A chain of N inverters drives a load C_L from a first input capacitance C₀. Each inverter is r times wider than the one before it, and r is called the taper. An inverter of input capacitance C carries a parasitic output capacitance pC. The taper r* that minimises energy times delay obeys

2/(r + p) = 1/(r − 1) + 1/(r ln r),

and r* exceeds the taper r_d of least delay.

Premises for all comments: r > 1, p ≥ 0 and F = C_L/C₀ > 1. The supply V is fixed. Every node swings fully up and down once per cycle, and leakage and short-circuit currents are set to zero. N is a continuous variable until comment 8. The symbol ln is the natural logarithm, and x stands for ln r.

[1] The energy per cycle

Stage i, counted from 0, has input capacitance C₀rⁱ. Its output node carries the next input and its own parasitic, together C₀rⁱ(r + p). The last stage fits the same rule, because C_L = C₀r^N. A node of capacitance C draws CV² from the supply per cycle. Summing the geometric series gives

E = C₀V²(r + p)(r^N − 1)/(r − 1) = (C_L − C₀)V²(r + p)/(r − 1).

The convention is that the first input C₀ is charged by the preceding circuit and is not counted. Comment 10 counts it.

The factor can be split as (r + p)/(r − 1) = 1 + (1 + p)/(r − 1). The second term falls steadily with r, so energy alone has no minimum at finite taper. It pulls the chain towards few, steep stages.

[2] The delay and its best taper

The drive resistance of an inverter is taken as inversely proportional to its width, so resistance times input capacitance is the same for every stage. Call this product τ, with the numerical factor for the chosen switching threshold included. Each stage then takes τ(r + p). From r^N = F follows N = ln F/ln r, and

D = τ ln F (r + p)/ln r.

Setting the derivative of ln D to zero gives r ln r = r + p, or r(ln r − 1) = p. The left side has derivative ln r > 0 and rises from −1 at r = 1, so there is one solution for each p. With the principal Lambert function W, defined by W(z)e^W(z) = z, it is

r_d = exp[1 + W(p/e)].

[3] The variables that set r*: what dimensional analysis gives, and what it does not

The product ED depends on C₀, C_L, V, τ, p and r. Capacitance, voltage and time are independent dimensions here, and C₀, V and τ can serve as their units. Hence ED/(C₀V²τ) is a function of F, p and r. The optimum cannot depend on V or τ, but dimensions alone would still allow it to depend on F.

The product of the two formulas removes that dependence:

ED = C₀V²τ · (F − 1) ln F · φ(r, p), with φ = (r + p)²/[(r − 1) ln r].

F sits in a factor that does not contain r. For continuous N, r* is therefore a function of p alone.

[4] The condition for r*: is the stationary point a minimum, and is it the only one?

Differentiating ln φ with respect to r gives

d ln φ/dr = 2/(r + p) − 1/(r − 1) − 1/(r ln r),

and its zero is the stated condition. Now differentiate twice with respect to x = ln r:

κ = d² ln φ/dx² = 2pr/(r + p)² + r/(r − 1)² + 1/x².

Every term is non-negative and the last two are positive, so ln φ is strictly convex in ln r. It grows without bound as r → 1 and as r → ∞. There is thus one stationary point, and it is the global minimum.

The condition also has a compact reading: r + p is the harmonic mean of r − 1 and r ln r. Solved for p it is explicit,

p = 2r(r − 1) ln r/(r ln r + r − 1) − r,

so a curve of r* against p can be drawn by choosing r and computing p.

[5] Why r* exceeds r_d

At r_d one has r ln r = r + p. Inserting this into the slope of comment 4 leaves

d ln φ/dr = 1/(r + p) − 1/(r − 1) = −(1 + p)/[(r + p)(r − 1)] < 0.

The product still falls at r_d, and its single minimum lies at larger r. Hence r* > r_d for every p ≥ 0.

A second bound comes from the harmonic mean. The harmonic mean of two positive numbers is less than twice either of them, so r* + p < 2(r* − 1), which gives r* > p + 2. At the optimum the effort part r of the stage delay exceeds the parasitic part p. The delay taper behaves differently: r_d = p occurs when ln r_d = 2, at p = e² = 7.39. Beyond that value the parasitic part dominates each stage of the fastest chain.

[6] Small p: the limit and its first correction

At p = 0 the condition becomes ln r₀ = (r₀ − 1)/(r₀ − 2), with the root r₀ = 4.24. The delay taper at p = 0 is e = 2.72.

For the correction, differentiate the stationarity condition with respect to p. The slope d ln φ/dx contains p through 2r/(r + p), whose p-derivative is −2r/(r + p)². Keeping the slope at zero requires

dx*/dp = 2r/[κ(r + p)²], dr*/dp = 2r²/[κ(r + p)²].

At p = 0 the second expression is 2/κ₀, where κ₀ = r₀/(r₀ − 1)² + 1/(ln r₀)². Therefore

r* = r₀ + (2/κ₀)p + O(p²), with 2/κ₀ = 2.27.

The delay taper obeys dr_d/dp = 1/ln r_d, which equals 1 at p = 0, so r_d = e + p + O(p²). The energy-delay taper responds more strongly, and the gap between the two widens as p leaves zero.

[7] Large p: a linear law with logarithmic corrections

Since r* > p + 2, large p means large r*. Divide the explicit formula of comment 4 by r and drop terms of order 1/r:

p/r = (x − 1)/(x + 1), or r/p = 1 + 2/(x − 1).

To remove x, take the logarithm of the first form: ln p = x − 2/x + O(1/x³). With ℓ = ln p this gives x = ℓ + 2/ℓ + …, and then

r* = p[1 + 2/ℓ + 2/ℓ² + O(1/ℓ³)].

The omitted 1/r terms are smaller than any power of 1/ℓ. The leading law is r* = p, approached from above at a logarithmic pace.

For the delay taper, r_d = p/(ln r_d − 1). Here ln r_d/ln p → 1, so r_d ~ p/ln p. The two tapers separate without bound. Compare the chains in this limit:

Delay: the factor (r + p)/ln r tends to 2p/ln p at r* and to p/ln p at r_d. The ratio tends to 2.

Energy: the factor (r + p)/(r − 1) tends to 2 at r* and grows as ln p at r_d. The ratio behaves as 2/ln p.

Product: the ratio behaves as 4/ln p and tends to zero.

Where is the crossover between the two regimes? Use the local exponent m = d ln r*/d ln p. From comment 6,

m = A/(A + B), with A = 2pr/(r + p)² and B = r/(r − 1)² + 1/x².

It is 0 at p = 0 and tends to 1 for large p, since A → 1/2 and B → 0. The value 1/2, where A = B, is reached at p = 2.54, with r* = 9.26. At p = 1 the exponent is 0.314, on the small-p side.

The parasitic ratio p runs from 0.1 to 100 on logarithmic axes, with N continuous, and the plot shows r* and r_d beside the small-p line and the leading law r = p. The curve of r* leaves the small-p line and bends towards the slope of r = p, staying above that law throughout. The delay taper lies below r* everywhere and crosses r = p at p = 7.39.

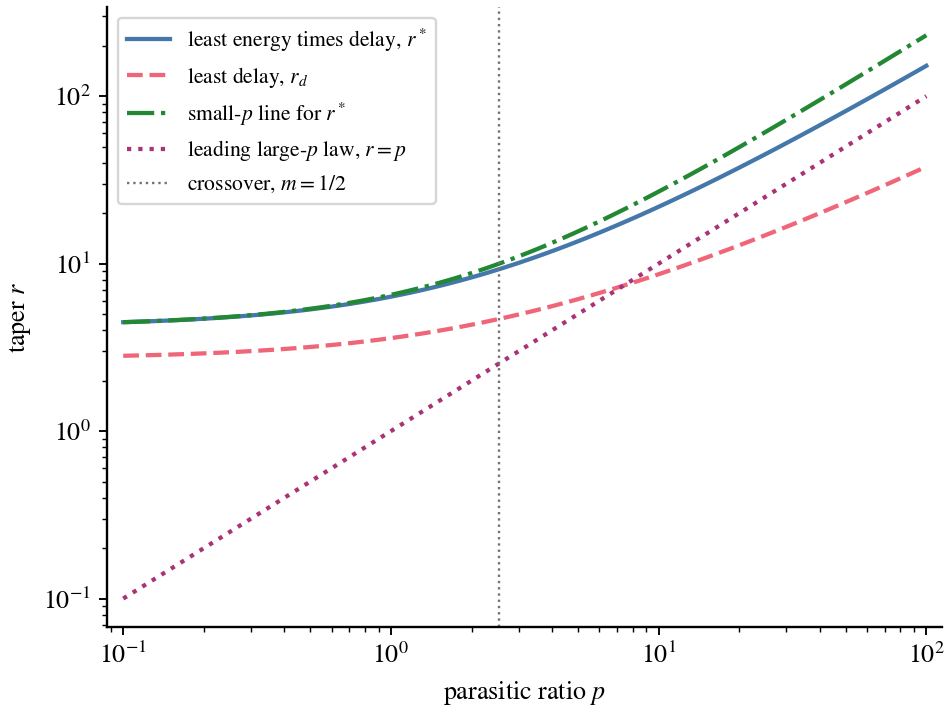

Values of the two expansions beside the root of the full condition:

p = 0.1: r* = 4.469; small-p line 4.471
p = 1: r* = 6.350; small-p line 6.512
p = 10: r* = 21.86; large-p series through 1/ℓ² 22.46
p = 100: r* = 151.8; large-p series through 1/ℓ² 152.9

[8] Small F: when the taper stops being free

N must be a whole number and at least 1, so r is restricted to F^(1/N). For fixed F, ED is proportional to φ. As N rises, ln r = ln F/N falls, and φ first decreases and then increases, or is monotonic over the allowed N. The best whole N is therefore a neighbour of N* = ln F/ln r*, or 1 if N* < 1.

One stage and two stages tie when (F + p)²/(F − 1) = 2(√F + p)²/(√F − 1). With s = √F this becomes

(s² + p)² = 2(s + 1)(s + p)².

Written as a polynomial, it reads s⁴ − 2s³ − 2(1 + p)s² − 2p(p + 2)s − p² = 0. The coefficients change sign once, so by Descartes' rule there is one positive root. At p = 0 it is s = 1 + √3. Differentiating the tie condition there gives ds/dp = 2(s² − 1)/[s(s + 2)]. The root obeys s² = 2s + 2, which reduces this slope to 1. Hence

F₁₂ = (1 + √3 + p)² + O(p²).

At p = 1 the polynomial itself gives F₁₂ = 12.9. Below F₁₂ a single stage is best, r equals F, and

ED = C₀V²τ(F + p)².

As F → 1 this becomes C₀V²τ(1 + p)²[1 + 2(F − 1)/(1 + p) + …]. The limit is finite: one inverter driving its own size.

[9] Large F: what rounding N costs

Near the optimum, ln φ exceeds its minimum by (κ/2)(x − x*)², with κ taken at x* = ln r*. Let k and k + 1 stages tie. Their values ln F/k and ln F/(k + 1) lie symmetrically about x*, up to terms of second order in their spacing. This gives

ln F = x*(k + 1/2) + O(1/k).

So for large F the rule is to round N* to the nearest whole number. At a tie, |x − x*| = x*/(2k) to leading order, and k may be replaced by ln F/x*. The largest relative excess of ED near a given F is then

κx*⁴/[8(ln F)²].

It falls as the inverse square of ln F. At p = 1, κ = 0.750.

The same curvature sets how far the taper may drift. An excess of 5 percent in φ is reached at r = 4.53 and r = 9.33. The quadratic form predicts r* exp[±√(2 ln(1 + δ)/κ)], where δ is the allowed fractional excess, and gives 4.43 and 9.11. The delay taper r_d = 3.59 lies below this window.

[10] Counting the first input

Suppose the energy of C₀ is charged to the chain as well. The energy factor becomes (r + p)/(r − 1) + ε, with ε = C₀/(C_L − C₀) = 1/(F − 1). To first order this adds ε(r − 1)/(r + p) to the logarithm of the product. The derivative of the added term with respect to x is εr(1 + p)/(r + p)², which is positive, so the minimum moves to smaller r:

δr*/r* = −ε r*(1 + p)/[κ(r* + p)²].

For a long chain at fixed p, ε → 0 and the stated condition is recovered under either convention. At p = 1 the shift is −0.314 ε.

[11] Numbers: a pad driver

Take a model driver for a 10 pF pad in 180 nm CMOS, with p = 1. The assumed parameters are C₀ = 5 fF, V = 1.8 V and τ = 15 ps. The results below belong to this model.

The load ratio is F = 2000, far from the one-stage regime, since F₁₂ = 12.9. The continuous optima are

least ED: r* = 6.35, N* = 4.11
least delay: r_d = 3.59, N = 5.95

Comparison of neighbouring whole numbers selects 4 stages for least ED and 6 for least delay. Both counts are even, so both chains preserve the input polarity.

4 stages: r = 6.69, E = 43.8 pJ per cycle, D = 461 ps, ED = 20.2 pJ·ns
6 stages: r = 3.55, E = 57.8 pJ per cycle, D = 409 ps, ED = 23.7 pJ·ns

Going from 6 stages to 4 lowers the energy by 24.3 percent and raises the delay by 12.6 percent. The product falls by 14.7 percent. The input capacitances of the 4-stage chain are 5 fF, 33.4 fF, 224 fF and 1500 fF.

Rounding to 4 stages costs 0.099 percent in ED relative to continuous N. The leading estimate of comment 9 for a tie at this F is 1.9 percent. Counting the first input would shift r* by −0.016 percent.

The assumed values enter in separate places. V scales E as V², and τ scales D linearly; neither affects r* or the stage count. C₀ affects the count through ln F: doubling C₀ lowers N* by ln 2/ln r* = 0.375, while r* stays the same.